Dear colleague,

The energies that Fock-space coupled cluster theory assigns to Li₂ or Na₂ in sector (2,0) are defined by nonlinear equations, yet they are eigenvalues of one matrix that can be built before those equations are solved. I will derive this, find a condition under which iterating the equations is unstable, and work through a model dimer for you.

1. Premises

The nuclei are fixed at a distance R. The Hamiltonian H is real, conserves the number of electrons and acts in a finite orthonormal basis of spin orbitals. The reference Φ is a closed-shell determinant for the dication, so the neutral molecule has two electrons more. Orbitals occupied in Φ are labelled i, and empty ones a, b. An electron in an empty orbital is a particle, and a vacancy in Φ is a hole. The empty orbitals are divided into active ones, labelled α, β, and inactive ones. An orbital label also denotes its annihilation operator, and † marks creation. Sectors (0,0), (1,0) and (2,0) have zero, one and two added electrons.

Sector (0,0) supplies the excitation operator T and the coupled cluster energy E_ref of the dication. Define

H̄ = e^(−T) H e^T − E_ref.   (1)

A similarity transformation preserves the spectrum, so an eigenvalue E of H̄ means a total energy E_ref + E. No step below requires H̄ to be symmetric.

The wave operator is e^T {e^S}. The braces denote normal order with respect to Φ: operators that remove particles or holes are moved to the right, with the sign of the permutation and without contractions. With single and double excitations, S = S₁ + S₂, where

S₁ = Σ s(a;α) a†α + ½ Σ s(ab;αi) a†b† i α,
S₂ = ¼ Σ s(ab;αβ) a†b† β α.   (2)

In the first sum a is inactive, and in S₂ at least one of a and b is inactive. The amplitudes s are antisymmetric in a, b and in α, β.

Three orthogonal projectors divide the determinants with two added electrons:

P: the model space, all m determinants with two active particles and no hole;
P_I: the intermediate space, all n determinants with two particles, at least one inactive, and no hole;
P_O: the outer space, all determinants with at least one hole.

The intermediate space is the space that S₂ reaches from the model space. Put P₀ = P + P_I and Ω = {e^S}P. The last premise is the Bloch equation projected on P₀,

P₀ (H̄Ω − Ω H_eff) = 0,   (3)

where H_eff is an m × m matrix acting in the model space. Equation (3) supplies (m + n)m conditions for the m² elements of H_eff and the nm amplitudes of S₂. The eigenvalues of H_eff are, by definition, the energies of the method.

In sector (1,0) the same equation is imposed, with one active particle in the model determinants and with projection on all one-particle and two-particle–one-hole determinants. S₂ removes two active particles and gives zero on these model determinants. Hence S₁ is fixed without S₂, and I treat it as known in sector (2,0).

2. Splitting the wave operator

Each factor S₁ in a normal-ordered product removes one active particle from the determinant on its right, and each factor S₂ removes two. A model determinant holds two, so the exponential terminates:

Ω = (1 + Y + Z)P,
Y = (S₁ + ½{S₁²})P,   Z = S₂P.   (4)

Y is fixed by the lower sector, and Z is linear in the unknown amplitudes. There is one amplitude of S₂ for each pair of an intermediate and a model determinant. Thus Z = P_I Z P is an unrestricted n × m block, and I use the same letter for the operator and the block.

Every term of Y or Z puts an electron into an inactive orbital or makes a hole, so PY = PZ = 0. Since Y = YP and Z = ZP, any product of two of these operators contains PY or PZ in the middle:

Y² = Z² = YZ = ZY = 0.   (5)

It follows that 1 − Y is the inverse of 1 + Y, that 1 − Z is the inverse of 1 + Z, and that

1 + Y + Z = (1 + Y)(1 + Z),
1 − Y − Z = (1 − Z)(1 − Y).   (6)

3. The Bloch equation as a vanishing block

Multiply (3) from the left by P. Because PΩ = P, this gives H_eff = PH̄Ω. Because P(Y + Z) = 0, we may also write

H_eff = P (1 − Y − Z) H̄ (1 + Y + Z) P.   (7)

Now multiply (3) by P_I instead. With P_I Ω = P_I (Y + Z), the result is P_I H̄Ω − P_I (Y + Z) H_eff = 0. In the second term, (Y + Z)H_eff = (Y + Z)PH̄Ω = (Y + Z)H̄Ω. Therefore

P_I (1 − Y − Z) H̄ (1 + Y + Z) P = 0.   (8)

Equations (7) and (8) together are equivalent to (3), and they concern two blocks of the same transformed operator.

4. The intermediate Hamiltonian

Define, on the space of dimension m + n selected by P₀,

H_I = P₀ (1 − Y) H̄ (1 + Y) P₀.   (9)

It contains H̄ and S₁, but no amplitude of S₂. Since Z begins and ends inside this space, it commutes with P₀. The factorisation (6) then gives

P₀ (1 − Y − Z) H̄ (1 + Y + Z) P₀ = (1 − Z) H_I (1 + Z).   (10)

Name the blocks A = P H_I P, B = P H_I P_I, C = P_I H_I P and D = P_I H_I P_I. Multiplication by 1 + Z on the right adds the second block column, times Z, to the first. Multiplication by 1 − Z on the left subtracts Z times the first block row from the second. The matrix (10) is therefore

[ A + BZ     B      ]
[ G(Z)       D − ZB ],   (11)

G(Z) = C + DZ − ZA − ZBZ.

Comparison with (7) and (8) shows that

H_eff = A + BZ,   G(Z) = 0.   (12)

The amplitude equations are thus quadratic in Z. At any solution the matrix (11) is block triangular, so its characteristic polynomial is the product of those of its diagonal blocks. By (10) it is also similar to H_I. Hence

det(H_I − E) = det(H_eff − E) · det(D − ZB − E).   (13)

This is the result: the m eigenvalues of H_eff, counted with multiplicity, are among the m + n eigenvalues of H_I. The remaining n belong to D − ZB.

The converse recovers the amplitudes. Choose m eigenvectors of H_I whose model parts are linearly independent. Collect their model parts as the columns of V, their intermediate parts as the columns of V′, and their eigenvalues in the diagonal matrix Λ. The eigenvalue equation reads

AV + BV′ = VΛ,   CV + DV′ = V′Λ.

V is invertible by the choice made, so we can set

Z = V′V⁻¹.   (14)

Multiplying both equations by V⁻¹ on the right gives A + BZ = VΛV⁻¹ and C + DZ = V′ΛV⁻¹ = Z(A + BZ). The second relation is G(Z) = 0, and the first says that H_eff has the chosen eigenvalues. One diagonalisation thus solves (3) for every such choice. Because H_I does not contain Z, an energy does not depend on which other roots are chosen with it.

The same argument applies in sector (1,0), with Y = 0 and with S₁ in the role of Z. There S₁ follows from (14) after H̄ is diagonalised among the one-particle and two-particle–one-hole determinants.

5. What the lower sector contributes

Split Y into Y_I = P_I Y and Y_O = P_O Y. Since P₀Y_O = 0 and Y_O Y_I = 0, we have

P₀(1 − Y) = (1 − Y_I)P₀,
(1 + Y)P₀ = (1 + Y_O)P₀(1 + Y_I).

Insertion in (9) yields

H_I = (1 − Y_I) H′ (1 + Y_I),
H′ = P₀H̄P₀ + P₀H̄Y_O.   (15)

As Y_I² = 0, this is another similarity transformation, and H′ has the same eigenvalues as H_I. You may therefore form the matrix of H̄ among all two-particle determinants and add P₀H̄Y_O. This term ends in P on the right, so it changes the m model columns and leaves the others as they are.

6. Why an intruder upsets the iteration

Consider solving G(Z) = 0 by the repeated replacement

Z_jk → Z_jk − G_jk(Z)/d_jk,   (16)

with positive denominators d_jk. Differences of orbital-energy sums are of this kind when every intermediate determinant lies above every model determinant in zeroth order. Let Z be a real solution and δ an error in it. Expanding the definition of G gives

G(Z + δ) = L(δ) − δBδ,
L(δ) = (D − ZB)δ − δH_eff.   (17)

To first order, one step of (16) multiplies the error by 1 − d⁻¹L, where d⁻¹ divides each element by its denominator.

Call the eigenvalues of H_eff E_k and those of D − ZB Ẽ_j. By Schur's theorem both matrices can be brought to triangular form. In the corresponding basis of matrices δ, suitably ordered, L is triangular too, with diagonal elements Ẽ_j − E_k. Its determinant is the product of these nm differences.

Suppose that all the roots are real, that no difference vanishes, and that an odd number of the differences are negative. This happens, for example, when one root Ẽ_j, the intruder, has dropped between the two highest roots of H_eff while the other Ẽ_j lie above them all. Then det L is negative, and so is det(d⁻¹L). The complex eigenvalues of a real matrix come in conjugate pairs with positive products, so d⁻¹L must have a real negative eigenvalue −κ. An error along its eigenvector is multiplied by 1 + κ > 1 at each step. The solution is then unstable under (16) for every choice of positive denominators.

For a common denominator d, the error multipliers are

1 − (Ẽ_j − E_k)/d.   (18)

The construction (14) puts no condition on the order of the roots. It delivers the solution even where (16) is driven away from it.

7. A model alkali dimer

The model has the structure of Li₂ or Na₂, with two valence electrons outside two closed, polarisable cores. All its parameters are assumed, and its results belong to the model and not to either molecule. Energies are in hartree and lengths in bohr.

Centres 1 and 2 each carry an active orbital s of energy zero, and the hopping element between them is −t. The combinations g = (s₁ + s₂)/√2 and u = (s₁ − s₂)/√2 have energies e_g = −t and e_u = t. Two s electrons cost J = U − 1/R on the same centre and nothing on different centres. The gerade singlets are

|cov⟩ = (|gg⟩ − |uu⟩)/√2,   |ion⟩ = (|gg⟩ + |uu⟩)/√2.

Each centre also has an inactive orbital of energy ε/2, without hopping or coupling to the cores. The singlet |χ⟩ with one electron in each of these has energy ε, and a two-electron element w couples it to |ion⟩.

Each core has one particle–hole excitation of energy Δ, created by q₁† or q₂†, which commute with the valence operators. With q± = (q₁ ± q₂)/√2, and with N₁ and N₂ counting the s electrons on each centre, the core–valence coupling is

μ[(N₁ + N₂)(q₊ + q₊†) + (N₁ − N₂)(q₋ + q₋†)].

The distance dependence is t = t₀e^(−R/ℓ), w = w₀e^(−R/ℓ) and E_ref = W₀e^(−R/ℓ′). The assumed values are t₀ = 0.15, w₀ = 0.03, W₀ = 5, U = 0.25, ε = 0.14, Δ = 2 and μ = 0.05 hartree, with ℓ = 4 and ℓ′ = 1 bohr. Every term of H other than E_ref vanishes on Φ, so T = 0 and H̄ = H − E_ref.

Begin with sector (1,0). Let ν be g or u, let ν′ be the other, and let a label + or − mark a core excitation made by q₊† or q₋†. The operator N₁ − N₂ turns g into u and u into g. In the basis |ν⟩, |ν,+⟩, |ν′,−⟩ the matrix of H̄ is therefore

[ e_ν    μ          μ        ]
[ μ      e_ν + Δ    0        ]
[ μ      0          e_ν′ + Δ ].

Take its lowest eigenvalue ω_ν and set the first component of the eigenvector to one, as (14) prescribes. The second and third rows give the amplitudes of S₁ for ν → (ν,+) and ν → (ν′,−):

x_ν = μ/(ω_ν − e_ν − Δ),   y_ν = μ/(ω_ν − e_ν′ − Δ).

Each term of S₁ excites a core, so Y_I = 0 and H_I = H′.

In sector (2,0), S₁ acts on either electron, giving S₁|νν⟩ = 2x_ν|νν,+⟩ + √2 y_ν|gu,−⟩, where |gu⟩ is the normalised singlet. With x± = x_g ± x_u and y± = y_g ± y_u,

S₁|cov⟩ = x₊|cov,+⟩ + x₋|ion,+⟩ + y₋|gu,−⟩,
S₁|ion⟩ = x₋|cov,+⟩ + x₊|ion,+⟩ + y₊|gu,−⟩.

The operator P₀H̄ sends |cov,+⟩ to 2μ|cov⟩, and both |ion,+⟩ and |gu,−⟩ to 2μ|ion⟩. The term ½{S₁²} makes two core excitations, and H̄ removes at most one, so it drops out of (15). Hopping links |cov⟩ and |ion⟩ by −2t. In the basis |cov⟩, |ion⟩, |χ⟩, which H_I does not connect to other states, we obtain

[ 2μx₊                 −2t + 2μx₋         0 ]
[ −2t + 2μ(x₋ + y₋)    J + 2μ(x₊ + y₊)    w ]
[ 0                    w                  ε ].   (19)

At the distances used below, the two elements linking |cov⟩ and |ion⟩ have the same sign. Rescaling |cov⟩ then makes (19) symmetric, so its roots are real.

As R → ∞, t and w vanish, and the four amplitudes tend to one value x. Both ω_ν tend to the attachment energy of a single model atom,

ω∞ = 2μx = ½[Δ − √(Δ² + 8μ²)] = −0.00250 hartree.

The lowest root of (19) becomes 4μx = 2ω∞, the energy of two separate atoms. Without Y that root would tend to zero, so the lower-sector term is what gives this model its additive dissociation limit.

The three potential curves E_ref + E − 2ω∞, in hartree, are:

R (bohr)   lowest     middle     highest
4          -0.0214    0.1978     0.2383
5          -0.0327    0.1436     0.1801
6          -0.0260    0.1279     0.1586
8          -0.0107    0.1330     0.1478
10         -0.0038    0.1441     0.1504
12         -0.0013    0.1449     0.1632
∞          0          0.1450     0.2450

Of the tabulated distances, 5 bohr gives the deepest point of the lowest curve, which lies below the dissociation limit.

To select the roots of H_eff, define the model weight of a right eigenvector of (19) as the share of its squared norm carried by |cov⟩ and |ion⟩, and keep the two roots of largest weight. Apply the iteration (16), with d = ε, to the two amplitudes from |cov⟩ and |ion⟩ to |χ⟩, and hold all other amplitudes of S₂ at zero.

At R = 5 bohr the weights, in ascending order of energy, are 0.999, 0.964 and 0.037. The two lower roots belong to H_eff. The multipliers (18) are -0.520 and 0.739, both smaller than one in magnitude, so the iteration of these two amplitudes converges from a sufficiently close start.

At R = 12 bohr the weights are 1.000, 0.007 and 0.993. The middle root is now an intruder, and H_eff takes the lowest and the highest. The multipliers are -0.045 and 1.131. The second exceeds one, so the iteration is unstable at this solution. Equation (14) nevertheless gives its amplitudes directly: −0.00838 from |cov⟩ to |χ⟩ and 0.0815 from |ion⟩ to |χ⟩. They satisfy G(Z) = 0, and the matrix A + BZ built from them has the eigenvalues -0.00636 and 0.15817 hartree, the lowest and highest roots of (19), as (13) requires.

The error multipliers (18) are plotted against R for d = ε = 0.14 hartree, with the two roots of largest model weight assigned to H_eff at each distance. The multiplier of the lower root stays below one in magnitude over the whole range. That of the upper root jumps across one between 8 and 10 bohr, where the middle and highest roots of (19) exchange roles, and at the larger distances the intruder makes the iteration unstable.

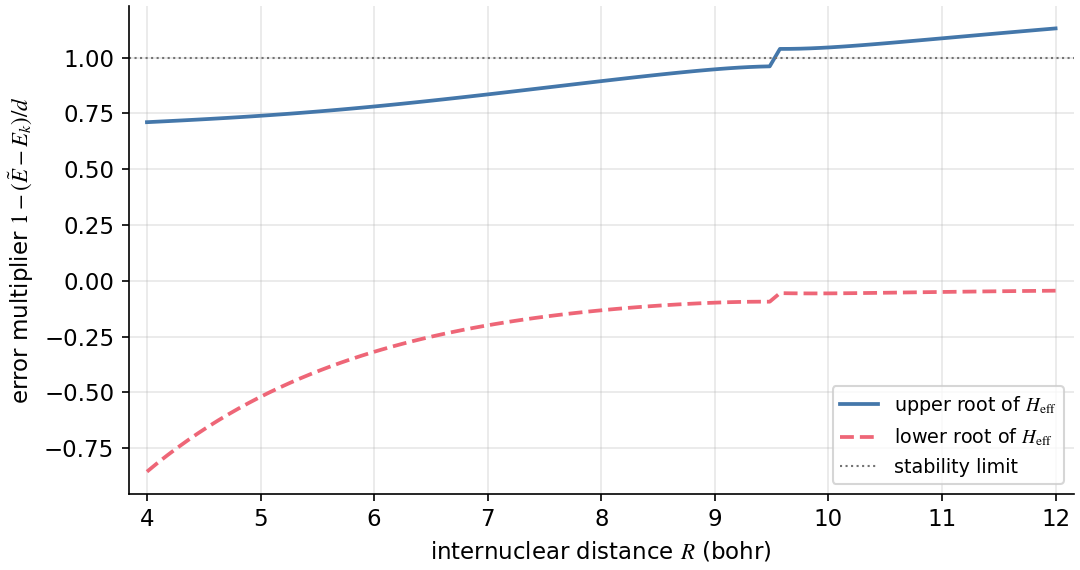

With best regards